**The assumption.** The pair spectrum of the Sauter pulse $E(t)=E_0\,\mathrm{sech}^2(t/T)$ rests on a Hamiltonian that is linear in the momentum along the field, so that the mass term stays constant while the particle is accelerated. These comments give the mass term a quadratic dependence on momentum and derive the change of the spectrum to first order in that term, without expanding in the field.

**At the Hamiltonian.** Take two bands described by

$$H=v\,p\,\sigma_x+\Big(\Delta+\frac{p^2}{2m_x}\Big)\sigma_z . \tag{1}$$

Here $p$ is the kinetic momentum along the field, $v>0$ is the interband velocity, and $\Delta>0$ is the half gap at the given transverse momentum, which is conserved. Let the coefficient of $\sigma_x$ be odd in $p$ and that of $\sigma_z$ even. The term with the curvature mass $m_x$ is then the lowest power that can be added to the Dirac form, and the assumption under study is $1/m_x=0$. A term proportional to the unit matrix contributes an overall phase and is omitted.

The other premises are kept throughout. The field is uniform and prescribed, and it enters through the kinetic momentum. The particles neither interact nor scatter. Before the pulse the lower band is full and the upper band is empty. With the axis along the force and $e>0$,

$$p(t)=p_0+eE_0T\tanh(t/T),$$

so $p_0$ is the momentum at the crest of the pulse. The pair number $N$ of a mode, per spin state, is the probability of ending in the upper band.

**At the units.** Put $s=t/T$ and $\tau=\tanh s$, and measure energies in $\hbar/T$:

$$\mu=\frac{\Delta T}{\hbar},\qquad \kappa=\frac{vp_0T}{\hbar},\qquad \lambda=\frac{veE_0T^2}{\hbar},\qquad b=\frac{\hbar}{2m_xv^2T}. \tag{2}$$

With a dot for $d/ds$, each mode obeys

$$i\dot\psi=\mathbf h\cdot\boldsymbol\sigma\,\psi,\qquad \mathbf h=(u,\;0,\;\mu+bu^2),\qquad u=\kappa+\lambda\tau . \tag{3}$$

Two combinations will recur:

$$\gamma=\frac{\mu}{\lambda}=\frac{\Delta}{veE_0T},\qquad \eta=b\mu=\frac{\Delta}{2m_xv^2}.$$

The first is the adiabaticity parameter. The second contains no property of the pulse and measures the departure of the bands from the Dirac form.

**At "the modes are hypergeometric".** This is where the assumption enters. Set $b=0$ and call the components of $\psi$ along the eigenvectors of $\sigma_x$ $\varphi$ and $\chi$. They satisfy $i\dot\varphi=u\varphi+\mu\chi$ and $i\dot\chi=-u\chi+\mu\varphi$. Because $\mu$ is constant, one differentiation eliminates $\chi$:

$$\ddot\varphi+\big(u^2+\mu^2+i\dot u\big)\varphi=0 . \tag{4}$$

Since $\dot u=\lambda(1-\tau^2)$, the bracket is quadratic in $\tau$. In the variable $z=(1+\tau)/2$, for which $d/ds=2z(1-z)\,d/dz$, the equation therefore has three regular singular points, at $0$, $1$ and $\infty$. Define

$$u_\pm=\kappa\pm\lambda,\qquad \omega_\pm=\sqrt{\mu^2+u_\pm^2},\qquad d=\tfrac12(\omega_+-\omega_-).$$

The solution that starts in the lower band, as $e^{i\omega_-s}$, is

$$\varphi\propto z^{i\omega_-/2}(1-z)^{-i\omega_+/2}\,{}_2F_1(a_1,a_2;a_3;z),$$

with $a_1=-i(\lambda+d)$, $a_2=1+i(\lambda-d)$ and $a_3=1+i\omega_-$.

For $b\neq0$ both ingredients are lost. Eliminating $\chi$ requires division by $\mu+bu^2$, whose zeros add singular points, and the squared energy becomes quartic in $\tau$.

**At the step from gamma functions to hyperbolic sines.** Still for $b=0$, Gauss's connection formula at $z=1$ gives the upper-band wave $e^{-i\omega_+s}$ the coefficient

$$K=\frac{\Gamma(a_3)\,\Gamma(a_1+a_2-a_3)}{\Gamma(a_1)\,\Gamma(a_2)} .$$

This refers to one component of the spinor. In normalised eigenvectors, $|\varphi|^2$ equals $(\omega_--u_-)/2\omega_-$ for the initial lower state and $(\omega_++u_+)/2\omega_+$ for the final upper state. The pair number is $|K|^2$ times the first weight, divided by the second. Use $|\Gamma(iy)|^2=\pi/(y\sinh\pi y)$, $|\Gamma(1+iy)|^2=\pi y/\sinh\pi y$ and

$$\frac{\lambda+d}{\lambda-d}=\frac{\omega_++u_+}{\omega_--u_-}.$$

All algebraic factors cancel, leaving

$$N_0=S(\lambda,\omega_+,\omega_-)\equiv\frac{\sinh\pi(\lambda+d)\,\sinh\pi(\lambda-d)}{\sinh\pi\omega_+\,\sinh\pi\omega_-}. \tag{5}$$

The slope of $\sqrt{\mu^2+u^2}$ is smaller than one in magnitude, so $|d|<\lambda$ and $N_0>0$.

For the Dirac equation with $\hbar=c=1$ and the field along the third axis, $\alpha_3$ anticommutes with $\boldsymbol\alpha_\perp\cdot\mathbf p_\perp+\beta m$. The Hamiltonian thus splits into two copies of (1) with $v=1$, $1/m_x=0$ and $\Delta^2=m^2+p_\perp^2$. Equation (5) then reads

$$N_0=\frac{\sinh\!\big[\tfrac{\pi T}{2}(2eE_0T+w_+-w_-)\big]\,\sinh\!\big[\tfrac{\pi T}{2}(2eE_0T-w_++w_-)\big]}{\sinh(\pi Tw_+)\,\sinh(\pi Tw_-)},$$

where $w_\pm=\sqrt{m^2+p_\perp^2+(p_0\pm eE_0T)^2}$.

**What the solution covers.** Let $\mathbf h=\mathbf A+\mathbf B\tau$ with any constant vectors $\mathbf A$ and $\mathbf B$. A constant rotation puts $\mathbf B$ along $x$ and $\mathbf A$ in the $xz$ plane, which is the case just solved. Hence

$$N=S\big(|\mathbf B|,\;|\mathbf A+\mathbf B|,\;|\mathbf A-\mathbf B|\big). \tag{6}$$

The vector $\mathbf h$ runs along a straight segment, and $N$ depends on three lengths: half the segment and the distances of its ends from the origin. The term $bu^2$ bends the segment into a parabola. If a change of frame can straighten it, (6) applies again.

**Dropping the assumption.** Write (3) as $\mathbf h=\mathbf A+\mathbf B\tau+b(\kappa+\lambda\tau)^2\hat{\mathbf z}$, with $\mathbf A=(\kappa,0,\mu)$ and $\mathbf B=(\lambda,0,0)$. Substitute

$$\psi=U\tilde\psi,\qquad U=\exp(-i\tau\,\mathbf g\cdot\boldsymbol\sigma),$$

where $\mathbf g$ is a constant vector of order $b$. The new Hamiltonian is $U^\dagger(\mathbf h\cdot\boldsymbol\sigma)U-iU^\dagger\dot U$. As $s\to\pm\infty$, $U$ tends to constant matrices that map the new band states onto the old ones, so $N$ is the same in both frames.

With $[\mathbf g\cdot\boldsymbol\sigma,\mathbf h\cdot\boldsymbol\sigma]=2i(\mathbf g\times\mathbf h)\cdot\boldsymbol\sigma$ and $\dot\tau=1-\tau^2$, the new vector is

$$\tilde{\mathbf h}=\mathbf A+\mathbf B\tau+b(\kappa+\lambda\tau)^2\hat{\mathbf z}-2\tau\,\mathbf g\times(\mathbf A+\mathbf B\tau)-(1-\tau^2)\,\mathbf g+O(b^2). \tag{7}$$

The remainder is smooth in $\tau$ and approaches constants exponentially in $s$, so it affects $N$ at order $b^2$. The displayed terms are at most quadratic in $\tau$, and the coefficient of $\tau^2$ vanishes if

$$b\lambda^2\hat{\mathbf z}-2\,\mathbf g\times\mathbf B+\mathbf g=0 .$$

In components this is $g_x=0$, $g_y=2\lambda g_z$ and $b\lambda^2+2\lambda g_y+g_z=0$. There is a solution for every $\lambda$:

$$\mathbf g=-\frac{b\lambda^2}{1+4\lambda^2}\,(0,\;2\lambda,\;1). \tag{8}$$

The path is now straight, $\tilde{\mathbf h}=\tilde{\mathbf A}+\tilde{\mathbf B}\tau$, with

$$\tilde{\mathbf A}=(\kappa,\;-g_y,\;\mu+b\kappa^2-g_z),\qquad \tilde{\mathbf B}=(\lambda-2\mu g_y,\;-2\kappa g_z,\;2b\kappa\lambda+2\kappa g_y).$$

**The three lengths.** The $y$ and $z$ components of $\tilde{\mathbf B}$ are of order $b$ and enter its length at second order. The first-order change of $|\mathbf B|$ is therefore $-2\mu g_y$. At the ends of the path $\dot\tau=0$ and the transformation is a pure rotation. The other two lengths are thus the band energies $\sqrt{u_\pm^2+(\mu+bu_\pm^2)^2}$. To first order the shifts are

$$\delta\lambda=\eta\,\lambda\,\frac{4\lambda^2}{1+4\lambda^2},\qquad \delta\omega_\pm=\eta\,\frac{u_\pm^2}{\omega_\pm}. \tag{9}$$

Inserting the corrected band energies in (5) while keeping its first argument would miss $\delta\lambda$, which is of the same order in $\eta$.

**The first correction.** By (6), $N=S(\lambda+\delta\lambda,\,\omega_++\delta\omega_+,\,\omega_-+\delta\omega_-)+O(b^2)$. With $\delta d=\tfrac12(\delta\omega_+-\delta\omega_-)$, logarithmic differentiation gives

$$\begin{aligned}\frac{\delta N}{N_0}=\pi\big[&(\delta\lambda+\delta d)\coth\pi(\lambda+d)+(\delta\lambda-\delta d)\coth\pi(\lambda-d)\\&-\delta\omega_+\coth\pi\omega_+-\delta\omega_-\coth\pi\omega_-\big].\end{aligned} \tag{10}$$

This is the term linear in $b$ at any fixed $\mu>0$, $\lambda>0$ and $\kappa$, with no condition on $\gamma$.

At the centre of the spectrum, $\kappa=0$, both energies equal $\omega_0=\sqrt{\mu^2+\lambda^2}$ and $d=\delta d=0$. There

$$N_0=\frac{\sinh^2\pi\lambda}{\sinh^2\pi\omega_0},\qquad \frac{\delta N}{N_0}=2\pi\eta\lambda\Big[\frac{4\lambda^2}{1+4\lambda^2}\coth\pi\lambda-\frac{\lambda}{\omega_0}\coth\pi\omega_0\Big]. \tag{11}$$

For $\eta>0$ the two terms compete. The longer segment raises the pair number, and the higher energies at its ends lower it.

**At the tunnelling limit.** Let $T\to\infty$ at fixed $E_0$. Then $\gamma\to0$, while $\mu^2/\lambda=\Delta^2/(\hbar veE_0)$ stays fixed. In (11) the hyperbolic cotangents tend to one, $\omega_0-\lambda\to\mu^2/2\lambda$, and the bracket becomes $(2\mu^2-1)/4\lambda^2$ at leading order. The zeroth-order term and the first-order coefficient have the limits

$$N_0\to\exp\Big(-\frac{\pi\Delta^2}{\hbar veE_0}\Big),\qquad \frac{\delta N}{N_0}\to\eta\,\frac{\pi\Delta^2}{\hbar veE_0}.$$

At this order the tunnelling exponent is multiplied by $1-\eta$. A small relative change of $N$ thus requires the product of $\eta$ and the exponent to be small.

**At the perturbative limit.** Let $\lambda\to0$ at fixed $\mu$ and $\kappa$, so that $\gamma\to\infty$. Now $\delta\lambda$ is of order $\lambda^3$ and drops out. Half the difference of the end energies tends to $\lambda\,\partial\omega/\partial\kappa$, where $\omega^2=\mu^2+(1+2\eta)\kappa^2$ to first order in $\eta$. Equation (6) becomes

$$N\simeq\Big(\frac{\pi\lambda}{\sinh\pi\omega}\Big)^2\,\frac{\mu^2-2\eta\kappa^2}{\omega^2}. \tag{12}$$

The same expression follows from (3) without the rotation. The term linear in $\lambda$ is $\lambda\tau(\sigma_x+2b\kappa\sigma_z)$, and its interband matrix element is $\lambda\tau(\mu-b\kappa^2)/\omega$ up to a phase. The Fourier transform of $\tanh s$ at the transition frequency $2\omega$ has modulus $\pi/\sinh\pi\omega$. The squared amplitude reproduces (12), because $(\mu-b\kappa^2)^2=\mu^2-2\eta\kappa^2+O(b^2)$. At $\kappa=0$ the correction vanishes in this limit.

**Can a new velocity absorb the correction?** To first order in $1/m_x$, the squared band energy of (1) is $\Delta^2+(1+2\eta)v^2p^2$. This is a Dirac dispersion with the velocity $v_*=v(1+\eta)$, so the band energies do not distinguish the two models at this order.

Using $v_*$ in (5) scales both $\kappa$ and $\lambda$ by $1+\eta$. That reproduces $\delta\omega_\pm$ in (9), but it shifts the first argument by $\eta\lambda$, which exceeds $\delta\lambda$ by $\eta\lambda/(1+4\lambda^2)$. Call the resulting pair number $N_*$. To first order in $\eta$, the part of the correction that the new velocity leaves out is

$$\rho\equiv\frac{N-N_*}{N_0}=-\frac{\pi\eta\lambda}{1+4\lambda^2}\big[\coth\pi(\lambda+d)+\coth\pi(\lambda-d)\big]. \tag{13}$$

For $\eta>0$ this first-order term is negative at every $\kappa$, because $|d|<\lambda$. At $\kappa=0$ the ratio $\rho/\eta$ depends on $\lambda$ and on nothing else. For large $\lambda$, $\rho$ falls off as $-\pi\eta/2\lambda$. For $\lambda\to0$ it tends to $-2\eta$, because the interband matrix element at $p=0$ is set by $v$ while the dispersion is set by $v_*$.

**The size in a two-band model of a black-phosphorus channel.** Represent the channel by (1) at zero transverse momentum, with the assumed parameters $\Delta=$ 0.2 eV, $v=$ 0.5 nm/fs and $m_x/m_e=$ 1, where $m_e$ is the electron mass. The numbers that follow belong to this model and are not properties of the material.

The pulse is a single field lobe with $T=$ 5 fs. A wave $E_0\cos\Omega t$ has the same curvature at its crest when $\Omega=\sqrt2/T$, which corresponds to a mid-infrared wavelength of 6.66 μm. The dimensionless parameters are $\mu=$ 1.52 and $\eta=$ 0.0704. Equations (11) and (13) give, at $\kappa=0$:

| $E_0$ (MV/cm) | $\gamma$ | $\lambda$ | $N_0$ | $\delta N/N_0$ (%) | $\rho$ (%) |
|---|---|---|---|---|---|
| 0.2 | 4 | 0.380 | 4.78 × 10⁻⁴ | 3.3 | -12.8 |
| 0.5 | 1.60 | 0.950 | 0.00501 | 10.8 | -9.2 |
| 1 | 0.800 | 1.90 | 0.0351 | 13.0 | -5.4 |
| 2 | 0.400 | 3.80 | 0.159 | 9.1 | -2.9 |

Along these paths the ratio of the added term $bu^2$ to the linear term $|u|$ is at most $b\lambda$, which reaches 0.18 at the strongest field.

The correction is positive at all four fields and is largest at the third. At the weakest field $|\rho|$ exceeds $\delta N/N_0$, so replacing $v$ by $v_*$ moves the Sauter formula farther from the first-order result. At the strongest field $|\rho|$ is the smaller of the two, and the replacement moves it closer.

**Away from the centre.** At 1 MV/cm, equation (10) gives a relative change of 13.0 % at $\kappa=0$ and -34 % at $\kappa=3\lambda/2$. The correction changes sign between these modes, so it alters the shape of the spectrum as well as its height. Integrated over the momentum along the field, at zero transverse momentum, the pair yield of the model changes by

$$\frac{\int N_0\,(\delta N/N_0)\,d\kappa}{\int N_0\,d\kappa},$$

which amounts to 11.4 % at this field, a smaller increase than at the centre.

The gain in the middle of the spectrum turns into a loss near $|\kappa|=\lambda$ at all four fields of the table. The curves show $\delta N/N_0$ from (10) against $\kappa/\lambda$, with $\mu=$ 1.52 and $\eta=$ 0.0704 held fixed. Beyond the zero they fall more steeply the stronger the field, so the first-order term soon ceases to be small in the wings.

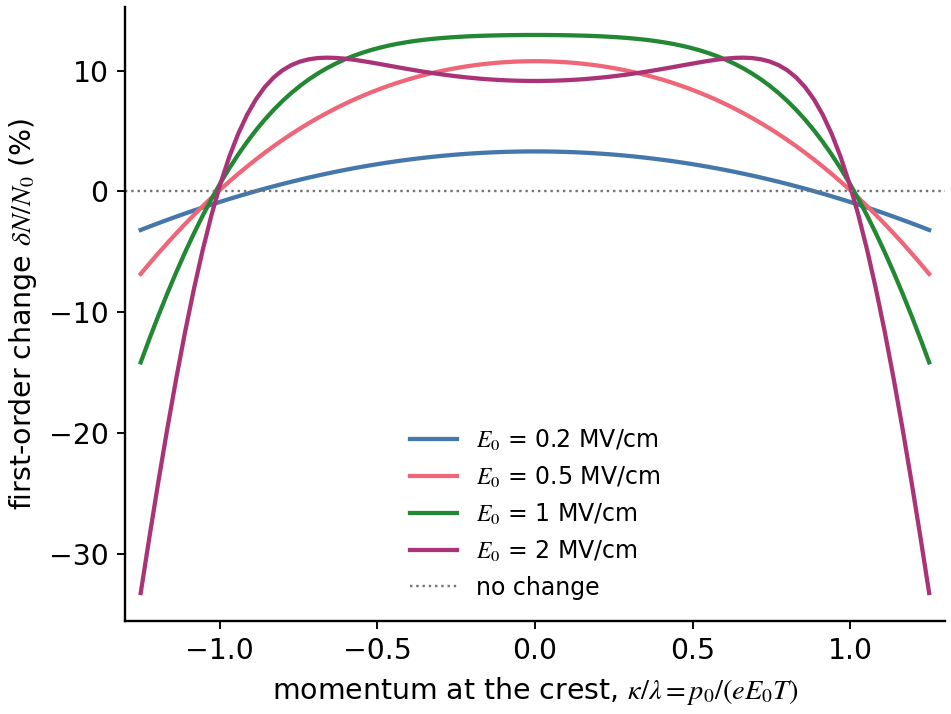

